## The general pure boost and the additivity of rapidity

### Premises and conventions

An event has coordinates $x^\mu=(ct,\mathbf x)$ in an inertial frame $S$ and $x'^\mu=(ct',\mathbf x')$ in a second inertial frame $S'$. Space-time is flat, the spatial axes are Cartesian, and the origins coincide at $t=t'=0$. Greek indices run from 0 to 3 and Latin indices from 1 to 3. With the metric $g=\mathrm{diag}(1,-1,-1,-1)$, the scalar product of two four-vectors, written as columns, is

$$a\cdot b=a^{\mathsf T}g\,b=a^0b^0-\mathbf a\cdot\mathbf b .$$

Transformations are passive: they relate the coordinates of one event in two frames. Symbols such as $n_i$ and $\beta_i$ denote Cartesian components of three-vectors, and the position of their index carries no sign.

A pure boost is defined by five premises.

1. **Linearity.** The coordinates are related by $x'=Lx$, with a constant real matrix $L$.
2. **Invariance of the interval.** For every event, $c^2t'^2-\mathbf x'^2=c^2t^2-\mathbf x^2$.
3. **Relative motion.** The spatial origin of $S'$ moves in $S$ with the constant velocity $c\boldsymbol\beta=c\beta\,\mathbf n$. Here $\mathbf n$ is a unit vector, and $\beta$ may have either sign.
4. **No rotation.** Every four-vector $(0,\mathbf b_\perp)$ with $\mathbf b_\perp\cdot\mathbf n=0$ is left unchanged by $L$.
5. **No reflection.** The direction of time and the orientation are preserved: $L^0{}_0>0$ and $\det L>0$.

### Reduction to two dimensions

Premise 2 says that $L$ preserves the square of every four-vector. Since $2\,a\cdot b=(a+b)\cdot(a+b)-a\cdot a-b\cdot b$ and $L$ is linear, it also preserves every scalar product:

$$(La)\cdot(Lb)=a\cdot b,\qquad\text{or}\qquad L^{\mathsf T}gL=g. \tag{1}$$

Split the position vector into parts along and across the motion,

$$\mathbf x=x_\parallel\mathbf n+\mathbf x_\perp,\qquad x_\parallel=\mathbf n\cdot\mathbf x .$$

Let $a$ lie in the plane spanned by $(1,\mathbf 0)$ and $(0,\mathbf n)$, and let $b=(0,\mathbf b_\perp)$ be any transverse vector. Premise 4 and Eq. (1) give

$$(La)\cdot b=(La)\cdot(Lb)=a\cdot b=0 .$$

Thus $La$ has no transverse part, and $L$ maps the $(ct,x_\parallel)$ plane into itself. The transformation therefore has the form

$$ct'=A\,ct+B\,x_\parallel,\qquad x'_\parallel=C\,ct+D\,x_\parallel,\qquad \mathbf x'_\perp=\mathbf x_\perp, \tag{2}$$

with four constants still to be found.

### The four constants

Insert Eq. (2) into premise 2. The transverse terms cancel, and comparison of the coefficients of $c^2t^2$, $x_\parallel^2$ and $ct\,x_\parallel$ gives

$$A^2-C^2=1,\qquad D^2-B^2=1,\qquad AB=CD. \tag{3}$$

By premise 3, the world line $x_\parallel=\beta ct$, $\mathbf x_\perp=0$ must have $x'_\parallel=0$. Hence $C=-\beta D$, and Eq. (3) becomes

$$A^2=1+\beta^2D^2,\qquad B^2=D^2-1,\qquad AB=-\beta D^2 .$$

The square of the third relation must equal the product of the first two:

$$(1+\beta^2D^2)(D^2-1)=\beta^2D^4 .$$

The terms in $D^4$ cancel and leave $D^2(1-\beta^2)=1$. A real solution requires $|\beta|<1$, so the premises themselves restrict the relative speed of the frames to less than $c$. Define

$$\gamma=\frac{1}{\sqrt{1-\beta^2}} .$$

Then $D^2=\gamma^2$ and $A^2=1+\beta^2\gamma^2=\gamma^2$.

Premise 5 fixes the signs. The condition $L^0{}_0>0$ selects $A=\gamma$, and then $B=-\beta D^2/A=-\gamma\beta$. The transverse block is the identity, so the determinant is

$$\det L=AD-BC=\gamma D(1-\beta^2)=\frac{D}{\gamma}.$$

It is positive for $D=+\gamma$, in which case $\det L=1$ and $C=-\gamma\beta$. We obtain

$$ct'=\gamma\,(ct-\beta x_\parallel),\qquad x'_\parallel=\gamma\,(x_\parallel-\beta ct),\qquad \mathbf x'_\perp=\mathbf x_\perp. \tag{4}$$

These coefficients satisfy all three relations (3) and the remaining premises. For each velocity of magnitude less than $c$, the pure boost therefore exists and is unique.

### The boost in an arbitrary direction

To remove the decomposition, use $\mathbf x'=x'_\parallel\mathbf n+\mathbf x_\perp$ and $\mathbf x_\perp=\mathbf x-(\mathbf n\cdot\mathbf x)\,\mathbf n$. Equation (4) becomes

$$ct'=\gamma\,(ct-\boldsymbol\beta\cdot\mathbf x),\qquad \mathbf x'=\mathbf x+(\gamma-1)(\mathbf n\cdot\mathbf x)\,\mathbf n-\gamma\boldsymbol\beta\,ct .$$

Reading off the coefficients in $x'^\mu=L^\mu{}_\nu x^\nu$, with $\nu$ summed, gives the **general pure boost**:

$$\boxed{\;L^0{}_0=\gamma,\qquad L^0{}_i=L^i{}_0=-\gamma\beta_i,\qquad L^i{}_j=\delta_{ij}+(\gamma-1)\,n_in_j\;} \tag{5}$$

The matrix is symmetric. Its spatial block multiplies the component along $\mathbf n$ by $\gamma$ and leaves the two transverse components unchanged. At $\beta=0$ it is the identity, whatever the choice of $\mathbf n$.

### Rapidity and the composition of boosts

The hyperbolic tangent maps the real line one-to-one onto the interval $(-1,1)$. Each allowed $\beta$ thus defines a single real number $\eta$, the **rapidity**, through

$$\beta=\tanh\eta,\qquad \eta=\frac12\ln\frac{1+\beta}{1-\beta}. \tag{6}$$

From $1-\tanh^2\eta=1/\cosh^2\eta$ it follows that

$$\gamma=\cosh\eta,\qquad \gamma\beta=\sinh\eta. \tag{7}$$

Introduce a matrix $K$ that depends on the direction of the boost but not on its speed. In block form, with $\mathbf n$ a column,

$$K=\begin{pmatrix}0&\mathbf n^{\mathsf T}\\ \mathbf n&0\end{pmatrix},\qquad K^2=\begin{pmatrix}1&0\\ 0&\mathbf n\mathbf n^{\mathsf T}\end{pmatrix},\qquad K^3=K,$$

where $\mathbf n^{\mathsf T}\mathbf n=1$ has been used. With Eq. (7), the matrix (5) reads

$$L(\eta)=\mathbb 1-K\sinh\eta+K^2(\cosh\eta-1).$$

Because $K^3=K$, each odd power of $K$ equals $K$ and each positive even power equals $K^2$. The odd terms of the exponential series of $-\eta K$ therefore sum to $-K\sinh\eta$, and the even terms beyond the zeroth sum to $K^2(\cosh\eta-1)$. Hence

$$L(\eta)=\exp(-\eta K). \tag{8}$$

Now let $S'$ move with rapidity $\eta_1$ relative to $S$, and let a third frame $S''$ move with rapidity $\eta_2$ relative to $S'$, along the same $\mathbf n$. Then $x''=L(\eta_2)L(\eta_1)\,x$. Both exponents are multiples of the same matrix and commute, so

$$\boxed{\;L(\eta_2)\,L(\eta_1)=L(\eta_1+\eta_2)\;} \tag{9}$$

Two collinear boosts compose to a pure boost, and their **rapidities add**. The boosts along a fixed direction form a commutative one-parameter group, with identity $L(0)$ and inverse $L(\eta)^{-1}=L(-\eta)$.

The same law appears in the coordinates that diagonalise the boost. Define the light-cone coordinates $x^\pm=ct\pm x_\parallel$. Adding and subtracting the first two equations (4), and using $\gamma(1\mp\beta)=\cosh\eta\mp\sinh\eta=e^{\mp\eta}$, gives

$$x'^{+}=e^{-\eta}x^{+},\qquad x'^{-}=e^{\eta}x^{-}. \tag{10}$$

A boost rescales the two coordinates by reciprocal factors and preserves their product $x^+x^-=c^2t^2-x_\parallel^2$. Under successive boosts the factors multiply, and their exponents add.

### The addition of velocities

Let $S'$ move with velocity $v=c\tanh\eta_1$ in $S$, and let a particle move with velocity $u'=c\tanh\eta_2$ in $S'$, both along $\mathbf n$. Take $S''$ to be the rest frame of the particle. By Eq. (9), the velocity of the particle in $S$ is $u=c\tanh(\eta_1+\eta_2)$. The addition theorem

$$\tanh(\eta_1+\eta_2)=\frac{\tanh\eta_1+\tanh\eta_2}{1+\tanh\eta_1\tanh\eta_2}$$

then yields

$$\boxed{\;u=\frac{u'+v}{1+u'v/c^2}\;} \tag{11}$$

The sum of two finite rapidities is finite, so $|u'|<c$ and $|v|<c$ imply $|u|<c$. In the limit $u'\to\pm c$, Eq. (11) gives $u\to\pm c$ for every $|v|<c$. Subtracting $v$ from both sides gives the velocity difference seen in $S$,

$$u-v=\frac{u'}{\gamma^2\,(1+u'v/c^2)}, \tag{12}$$

where $\gamma$ belongs to $v$. The difference of two collinear velocities thus depends on the frame. The difference of the two rapidities is unchanged by a boost along $\mathbf n$, which shifts both by the same amount.

### Why the boosts must be collinear

Let the two boosts have positive rapidities and directions $\mathbf n_1$ and $\mathbf n_2$, the latter specified in $S'$. Their product $\Lambda=L_2L_1$ obeys Eq. (1), so $\Lambda^{-1}=g\Lambda^{\mathsf T}g$ and $(\Lambda^{-1})^0{}_0=\Lambda^0{}_0$. In $S$, the world line of the origin of $S''$ has the unit tangent $\Lambda^{-1}(1,\mathbf 0)$. Its time component is $\cosh\eta$, where $\eta\ge0$ is the rapidity of that origin. Multiplying the top row of $L_2$ into the first column of $L_1$, both taken from Eq. (5), gives

$$\begin{aligned}\cosh\eta&=\cosh\eta_1\cosh\eta_2+(\mathbf n_1\cdot\mathbf n_2)\sinh\eta_1\sinh\eta_2\\&=\cosh(\eta_1+\eta_2)-(1-\mathbf n_1\cdot\mathbf n_2)\sinh\eta_1\sinh\eta_2 .\end{aligned} \tag{13}$$

The subtracted term is positive unless $\mathbf n_1=\mathbf n_2$. For boosts in different directions, the resulting rapidity is therefore smaller than $\eta_1+\eta_2$.

### The Doppler factor

Consider a plane light wave in vacuum, with angular frequency $\omega$ and wave vector $\mathbf k$, where $|\mathbf k|=\omega/c$. We add one premise: the phase $\omega t-\mathbf k\cdot\mathbf x$ at a given event has the same value in both frames.

With $k^\mu=(\omega/c,\mathbf k)$, the phase is the scalar product $k\cdot x$. The new premise and Eq. (1) give $k'\cdot x'=k\cdot x=(Lk)\cdot x'$ for every $x'$. The metric is non-degenerate, so $k'=Lk$. If $\theta$ is the angle between $\mathbf k$ and $\mathbf n$, measured in $S$, the top row of Eq. (5) gives

$$\omega'=\gamma\omega\,(1-\beta\cos\theta)=\omega\,(\cosh\eta-\sinh\eta\cos\theta). \tag{14}$$

For light travelling parallel or antiparallel to $\mathbf n$, this reduces to

$$\boxed{\;\omega'=e^{-\eta}\omega\quad(\theta=0),\qquad \omega'=e^{\eta}\omega\quad(\theta=\pi),\qquad e^{\eta}=\sqrt{\frac{1+\beta}{1-\beta}}\;} \tag{15}$$

The **longitudinal Doppler factor** is $e^\eta$. For $\eta>0$, an observer at rest in $S'$ finds a lower frequency for light that overtakes him and a higher frequency for light that meets him head-on. By Eq. (9), the Doppler factors of successive collinear boosts multiply.

### Resonance in collinear laser spectroscopy

Take $S$ to be the laboratory and $S'$ the rest frame of an ion in uniform motion. Let $\lambda_0$ be the vacuum wavelength that the ion absorbs resonantly when it is initially at rest. The resonance condition is then $\omega'=2\pi c/\lambda_0$. By Eq. (15), lasers directed parallel (p) and antiparallel (a) to the ion beam are resonant at the laboratory wavelengths

$$\lambda_{\mathrm p}=\lambda_0\,e^{-\eta},\qquad \lambda_{\mathrm a}=\lambda_0\,e^{\eta}. \tag{16}$$

The product of these wavelengths eliminates the rapidity, and their ratio eliminates $\lambda_0$:

$$\lambda_0=\sqrt{\lambda_{\mathrm p}\lambda_{\mathrm a}},\qquad \eta=\frac12\ln\frac{\lambda_{\mathrm a}}{\lambda_{\mathrm p}},\qquad \beta=\frac{\lambda_{\mathrm a}-\lambda_{\mathrm p}}{\lambda_{\mathrm a}+\lambda_{\mathrm p}}. \tag{17}$$

Two resonances of ions with the same velocity thus determine both the rest-frame wavelength and that velocity.

If the two lasers remain opposite to each other but their common axis is tilted by $\theta$ from the ion beam, Eq. (14) gives $\lambda_{\mathrm p,\mathrm a}=\lambda_0(\cosh\eta\mp\sinh\eta\cos\theta)$. With $\cosh^2\eta=1+\sinh^2\eta$, the geometric mean becomes

$$\sqrt{\lambda_{\mathrm p}\lambda_{\mathrm a}}=\lambda_0\sqrt{1+\sinh^2\eta\,\sin^2\theta}. \tag{18}$$

### Numerical illustration: a beam of Bi⁸⁰⁺ ions

Let $\mathrm{Bi}^{80+}$ ions move through the laboratory with $\beta=$ 0.71. Equations (6) and (7) give the rapidity $\eta=$ 0.88718 and the boost coefficients $\gamma=$ 1.4200 and $\gamma\beta=$ 1.0082. The longitudinal Doppler factor is $e^\eta=$ 2.4283.

We model the ion as having one sharp line, with an assumed rest-frame wavelength $\lambda_0=$ 1500 nm. The wavelengths below belong to this model.

The ion speed $\beta$ is varied in the figure, which shows the two resonant wavelengths of Eq. (16) for fixed $\lambda_0=$ 1500 nm and marks the beam at $\beta=$ 0.71. On the logarithmic axis, $\lambda_{\mathrm a}$ and $\lambda_{\mathrm p}$ lie at equal distances above and below $\lambda_0$, and this distance is proportional to the rapidity $\eta$. The two resonances separate ever faster as $\beta$ approaches 1, while their geometric mean stays at $\lambda_0$.

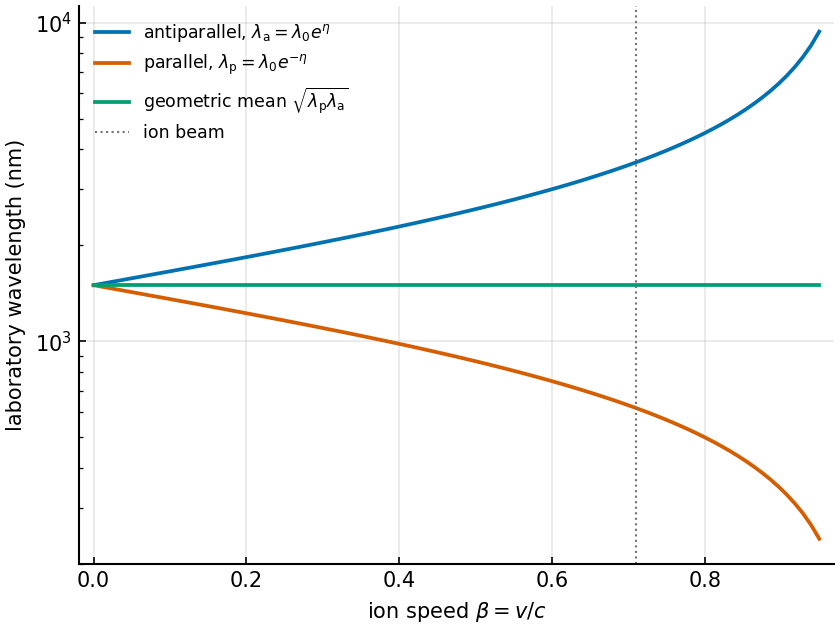

Let a second group of ions move forward with $u'/c=$ 0.01 in the rest frame of the first group. Its relative rapidity is $\eta_2=$ 0.010000, and its laboratory rapidity is $\eta+\eta_2$. Equations (9), (11), (15) and (16) give the following values.

| Quantity | First group | Second group |
|---|---|---|
| Laboratory speed divided by $c$ | 0.71000 | 0.71492 |
| Rapidity | 0.88718 | 0.89718 |
| Doppler factor | 2.4283 | 2.4527 |
| $\lambda_{\mathrm p}$ (nm) | 617.7 | 611.6 |
| $\lambda_{\mathrm a}$ (nm) | 3642.4 | 3679.0 |
| $\sqrt{\lambda_{\mathrm p}\lambda_{\mathrm a}}$ (nm) | 1500.0 | 1500.0 |

By Eq. (12), the laboratory speeds differ by 0.00492 $c$, about half of the relative speed $u'$, whereas the rapidities differ by the full $\eta_2$. From the first group to the second, $\lambda_{\mathrm a}$ is multiplied and $\lambda_{\mathrm p}$ divided by the same factor $e^{\eta_2}=$ 1.01005, so both groups return the same $\lambda_0$. For the first group, tilting the laser axis by 0.001 rad raises the geometric mean above $\lambda_0$ by the fraction 5.1 × 10⁻⁷, according to Eq. (18).